\section{Reach of hydrogen radicals into a flip chip gap}

A gap of height \(H\) lies between two parallel walls, the underside of a die and the surface of a substrate. Hydrogen atoms enter through the open edge, diffuse inward and are removed at the walls. The steady density falls with the distance \(x\) from the edge as
\begin{equation}
 n(x)\simeq n_0\,e^{-x/\lambda},\qquad
 \lambda=\sqrt{\frac{2DH}{\gamma\bar v}} .
 \label{eq:result}
\end{equation}
Here \(n_0\) is the density at the edge, \(D\) the diffusion coefficient of the atoms, \(\bar v\) their mean thermal speed, and \(\gamma\) the probability that an atom striking a wall is removed. The derivation first solves the two-dimensional diffusion problem and then takes the limit of weak wall loss.

\subsection{Premises and conventions}

\begin{enumerate}
\item The walls are the planes \(y=\pm H/2\). The gap extends over \(x>0\) without end, nothing varies along the third direction, and no solder bumps interrupt it.
\item The atoms are dilute in a background gas at rest with uniform temperature \(T\), so \(D\) is uniform. With the transport length defined by \(\ell=3D/\bar v\), the gas satisfies \(\ell\ll H\).
\item Both walls have the same \(\gamma\), independent of position and density. Removal means that the striking atom does not return to the gas as an atom. Every other striking atom returns.
\item The gap contains no source of atoms. Recombination in the gas is left out at first and is restored in Section~\ref{sec:gas}.
\item The density is held at \(n_0\) over the whole inlet plane \(x=0\) and tends to zero as \(x\to\infty\).
\item The velocity distribution has the diffusive form \(f=f_{\mathrm M}(v)+\mathbf v\cdot\mathbf A(v)\) up to the walls, where \(f_{\mathrm M}\) is the Maxwell distribution with density \(n\), and the vector \(\mathbf A\) depends on velocity through the speed \(v\) alone.
\end{enumerate}

\subsection{Loss at one wall}

Let \(v_\perp\) be the velocity component toward a wall and \(J\) the net particle flux toward it. For atoms of mass \(m\), the Maxwell part contributes to the striking flux
\begin{equation}
 n\sqrt{\frac{m}{2\pi k_{\mathrm B}T}}\int_0^\infty v_\perp
 e^{-mv_\perp^2/(2k_{\mathrm B}T)}\,dv_\perp
 =n\sqrt{\frac{k_{\mathrm B}T}{2\pi m}}=\frac{n\bar v}{4},
 \qquad \bar v=\sqrt{\frac{8k_{\mathrm B}T}{\pi m}} .
 \label{eq:maxwell}
\end{equation}
The part \(\mathbf v\cdot\mathbf A\) carries the net flux. Its perpendicular term gives the integrand \(v_\perp^2A_\perp(v)\), which is even in \(v_\perp\), so the half-space \(v_\perp>0\) supplies half of the net flux, \(J/2\). Its tangential terms are odd in the tangential velocity components and integrate to zero. The striking flux is therefore \(n\bar v/4+J/2\).

The net flux equals the removed part of the striking flux:
\begin{equation}
 J=\gamma\left(\frac{n\bar v}{4}+\frac J2\right).
\end{equation}
Solving for \(J\) gives
\begin{equation}
 J=s\,n,\qquad
 s=\frac{\gamma\bar v}{4(1-\gamma/2)} .
 \label{eq:wall}
\end{equation}
For \(\gamma\to0\) the wall loss velocity \(s\) tends to \(\gamma\bar v/4\).

\subsection{The diffusion problem}

In the steady state, without sources or losses in the gas, Fick's law and conservation of atoms give
\begin{equation}
 \frac{\partial^2n}{\partial x^2}+\frac{\partial^2n}{\partial y^2}=0 .
 \label{eq:laplace}
\end{equation}
The flux toward the upper wall is \(-D\,\partial n/\partial y\), and the flux toward the lower wall is \(+D\,\partial n/\partial y\). With \eqref{eq:wall} the wall conditions are
\begin{equation}
 \mp D\frac{\partial n}{\partial y}=s\,n
 \qquad\text{at }y=\pm\frac H2 .
 \label{eq:robin}
\end{equation}

A product \(X(x)Y(y)\) satisfies \eqref{eq:laplace} if \(-Y''=\mu Y\) and \(X''=\mu X\). Multiplying the first equation by \(Y\), integrating over the gap height by parts and using \eqref{eq:robin} yields
\begin{equation}
 \mu\int_{-H/2}^{H/2}Y^2\,dy
 =\int_{-H/2}^{H/2}(Y')^2\,dy
 +\frac sD\left[Y^2\!\left(\tfrac H2\right)+Y^2\!\left(-\tfrac H2\right)\right]>0 .
\end{equation}
The right side is positive because a function for which it vanished would be constant and zero at the walls. Hence \(\mu=q^2\) with \(q>0\), and the solution that vanishes at large \(x\) is \(X=e^{-qx}\).

The inlet density is even in \(y\), so the even functions \(Y=\cos qy\) suffice. Put \(z=qH/2\). Condition \eqref{eq:robin} then becomes
\begin{equation}
 z\tan z=B,\qquad
 B=\frac{sH}{2D} .
 \label{eq:eigen}
\end{equation}
For each integer \(k\ge0\), the left side rises from zero to infinity on the interval \(k\pi<z<k\pi+\pi/2\), which gives one root \(z_k\). On the remaining intervals the tangent is negative and no root exists.

By the Sturm--Liouville theorem, the even eigenfunctions are orthogonal and complete for even functions on the gap height. Projection of the constant \(n_0\) uses
\begin{align}
 \int_{-H/2}^{H/2}\cos\frac{2z_ky}{H}\,dy
 &=H\frac{\sin z_k}{z_k},\\
 \int_{-H/2}^{H/2}\cos^2\frac{2z_ky}{H}\,dy
 &=\frac H2\left(1+\frac{\sin z_k\cos z_k}{z_k}\right).
\end{align}
The quotient of these integrals is the amplitude of mode \(k\) in units of \(n_0\). Averaging the mode over height supplies a further factor \(\sin z_k/z_k\). The height-averaged density \(N(x)\) is therefore
\begin{equation}
 \frac{N(x)}{n_0}=\sum_{k=0}^{\infty}c_k e^{-2z_kx/H},\qquad
 c_k=\frac{2\sin^2z_k}{z_k(z_k+\sin z_k\cos z_k)} .
 \label{eq:series}
\end{equation}
On the intervals that contain the roots, \(\sin z_k\cos z_k>0\), so every \(c_k\) is positive. At \(x=0\) the average is \(n_0\), hence \(\sum_k c_k=1\).

\subsection{The limit of weak wall loss}

Let \(\Lambda=H/(2z_0)\) be the decay length of the lowest mode. Since \(z_k>\pi\) for \(k\ge1\), equation \eqref{eq:series} gives the bound
\begin{equation}
 0\le\frac{N(x)}{n_0}-c_0e^{-x/\Lambda}
 \le(1-c_0)e^{-2\pi x/H}.
 \label{eq:bound}
\end{equation}
For small \(B\), the expansion \(z\tan z=z^2+z^4/3+O(z^6)\) turns \eqref{eq:eigen} into
\begin{equation}
 z_0^2=B-\frac{B^2}{3}+O(B^3).
\end{equation}
Inserting this root into \(\Lambda\), and using \eqref{eq:wall} for \(s\), gives
\begin{equation}
 \Lambda=\frac{H}{2\sqrt B}\left[1+\frac B6+O(B^2)\right]
 =\sqrt{\frac{2DH}{\gamma\bar v}}\,
 \sqrt{1-\frac\gamma2}\left[1+\frac B6+O(B^2)\right].
 \label{eq:correction}
\end{equation}
To expand \(c_0\), use
\begin{align}
 2\sin^2z&=2z^2-\frac{2z^4}{3}+\frac{4z^6}{45}+O(z^8),\\
 z(z+\sin z\cos z)&=2z^2-\frac{2z^4}{3}+\frac{2z^6}{15}+O(z^8).
\end{align}
Their quotient at \(z=z_0\) is
\begin{equation}
 c_0=1-\frac{z_0^4}{45}+O(z_0^6)
 =1-\frac{B^2}{45}+O(B^3).
 \label{eq:amplitude}
\end{equation}

Now let \(B\to0\) and \(\gamma\to0\) at fixed \(x/\lambda\). Equation \eqref{eq:correction} gives \(\Lambda/\lambda\to1\), equation \eqref{eq:amplitude} gives \(c_0\to1\), and the right side of \eqref{eq:bound} tends to zero. Thus \(N(x)/n_0\to e^{-x/\lambda}\). The ratio of wall density to midplane density in the lowest mode is \(\cos z_0\), which tends to one. The local density then follows the same law as the average, which proves \eqref{eq:result}.

The condition on \(B\) can be written with the transport length. Substitution of \(D=\ell\bar v/3\) gives
\begin{equation}
 B=\frac{3\gamma H}{8\ell(1-\gamma/2)},\qquad
 \lambda=\sqrt{\frac{2\ell H}{3\gamma}} .
\end{equation}
The premises \(\ell\ll H\) and \(B\ll1\) therefore require
\begin{equation}
 \gamma\ll\frac{\ell}{H}\ll1 .
 \label{eq:window}
\end{equation}
The first inequality makes the density uniform across the gap. The second allows diffusion across it.

\subsection{Balance of atoms}

The factor of two in \eqref{eq:result} also follows from a balance over a slice of the gap. In the weak-loss limit, each wall removes \(\gamma\bar vN/4\) atoms per unit area and time, and two walls remove \(\gamma\bar vN/2\). The net diffusive supply per unit length and width is \(DH\,N''\), so
\begin{equation}
 DH\frac{d^2N}{dx^2}=\frac{\gamma\bar v}{2}N,
 \qquad
 \frac{d^2N}{dx^2}=\frac{N}{\lambda^2} .
 \label{eq:slice}
\end{equation}
The total wall loss per unit width agrees with the diffusive inflow at the edge:
\begin{equation}
 \int_0^\infty\frac{\gamma\bar v}{2}n_0e^{-x/\lambda}\,dx
 =\frac{\gamma\bar v\lambda n_0}{2}
 =\frac{DHn_0}{\lambda} .
\end{equation}

\subsection{Recombination in the gas}
\label{sec:gas}

Let recombination events occur at the rate \(\kappa n^2\) per unit volume, with a constant effective coefficient \(\kappa\) at fixed background density. Each event removes two atoms. With the density uniform across the gap, \eqref{eq:slice} becomes
\begin{equation}
 \frac{d^2N}{dx^2}=\frac N{\lambda^2}+\frac{2\kappa}{D}N^2 .
\end{equation}
Multiply by \(2\,dN/dx\) and integrate. Since \(N\) and \(dN/dx\) vanish at large \(x\), the integration constant is zero. For the decaying solution,
\begin{equation}
 -\frac1N\frac{dN}{dx}
 =\frac1\lambda\sqrt{1+\varepsilon\frac{N}{n_0}},\qquad
 \varepsilon=\frac{4\kappa n_0\lambda^2}{3D}
 =\frac{8\kappa n_0H}{3\gamma\bar v} .
 \label{eq:epsilon}
\end{equation}
Because \(0<N\le n_0\), the square root lies between \(1\) and \(\sqrt{1+\varepsilon}\). Integration from the inlet gives
\begin{equation}
 e^{-\sqrt{1+\varepsilon}\,x/\lambda}
 \le\frac{N(x)}{n_0}\le e^{-x/\lambda} .
 \label{eq:gasbound}
\end{equation}
The condition for leaving out gas-phase recombination at depths of order \(\lambda\) is therefore \(\varepsilon\ll1\).

\subsection{Illustration: a remote plasma feeding a package gap}

A remote hydrogen plasma supplies atoms to the edge of a gap of height \(H=\) 200 \(\mu\mathrm m\) at \(T=\) 500 K. The atomic mass is 1.008 amu. The model uses an assumed diffusion coefficient \(D=\) 30 \(\mathrm{cm^2/s}\) and an assumed removal probability \(\gamma=\) 0.001 at both walls. The assumed inlet density is \(n_0=\) 10¹⁴ \(\mathrm{cm^{-3}}\), and the assumed effective recombination coefficient is \(\kappa=\) 2 × 10⁻¹⁴ \(\mathrm{cm^3/s}\).

Equation \eqref{eq:maxwell} gives the mean speed \(\bar v=\) 3240 m/s. The transport length is \(\ell=\) 2.78 \(\mu\mathrm m\), so \(\ell/H=\) 0.0139. The wall-loss parameter is \(B=\) 0.0270, and the recombination parameter is \(\varepsilon=\) 3.29 × 10⁻⁴. These values satisfy the small-parameter premises of the model.

The decay length from \eqref{eq:result} is
\begin{equation}
 \lambda=\sqrt{\frac{2DH}{\gamma\bar v}} ,
\end{equation}
which evaluates to 0.609 mm. Solving \eqref{eq:eigen} numerically for the lowest root gives \(\Lambda=\) 0.611 mm, a difference of 0.43\% relative to \(\lambda\).

The two decay lengths nearly coincide for \(\gamma\ll\ell/H\), but at larger \(\gamma\) the weak-loss formula falls increasingly below \(\Lambda\), which levels off because \(z_0\) stays below \(\pi/2\). Plotted against \(\gamma\) are \(\lambda\) from \eqref{eq:result} and \(\Lambda\) from the lowest root of \eqref{eq:eigen}, with \(H=\) 200 \(\mu\mathrm m\), \(T=\) 500 K and \(D=\) 30 \(\mathrm{cm^2/s}\) held fixed; the vertical line marks \(\gamma=\ell/H\).

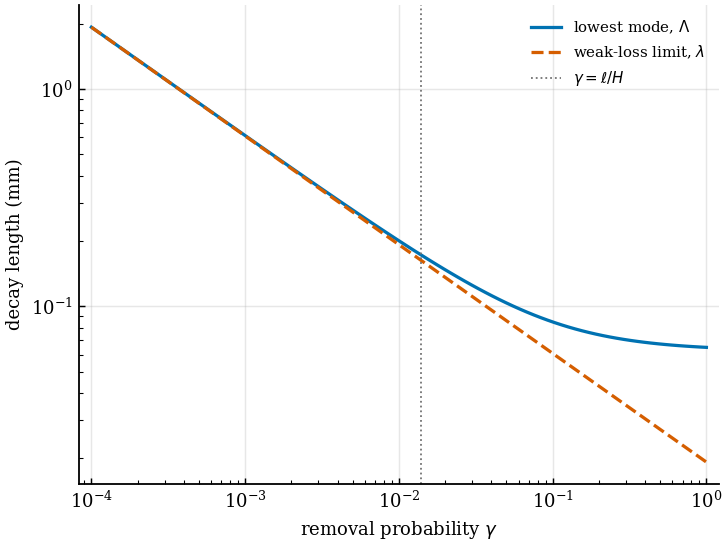

At a depth of 1 mm, the radical density is 19.3\% of its inlet value according to \eqref{eq:result}. It falls to one tenth of the inlet value at \(x=\lambda\ln10\), or 1.40 mm. Within this model, a fourfold increase of \(\gamma\) halves the reach, and a fourfold increase of \(H\) doubles it, provided that the inequalities \eqref{eq:window} and \(\varepsilon\ll1\) remain satisfied.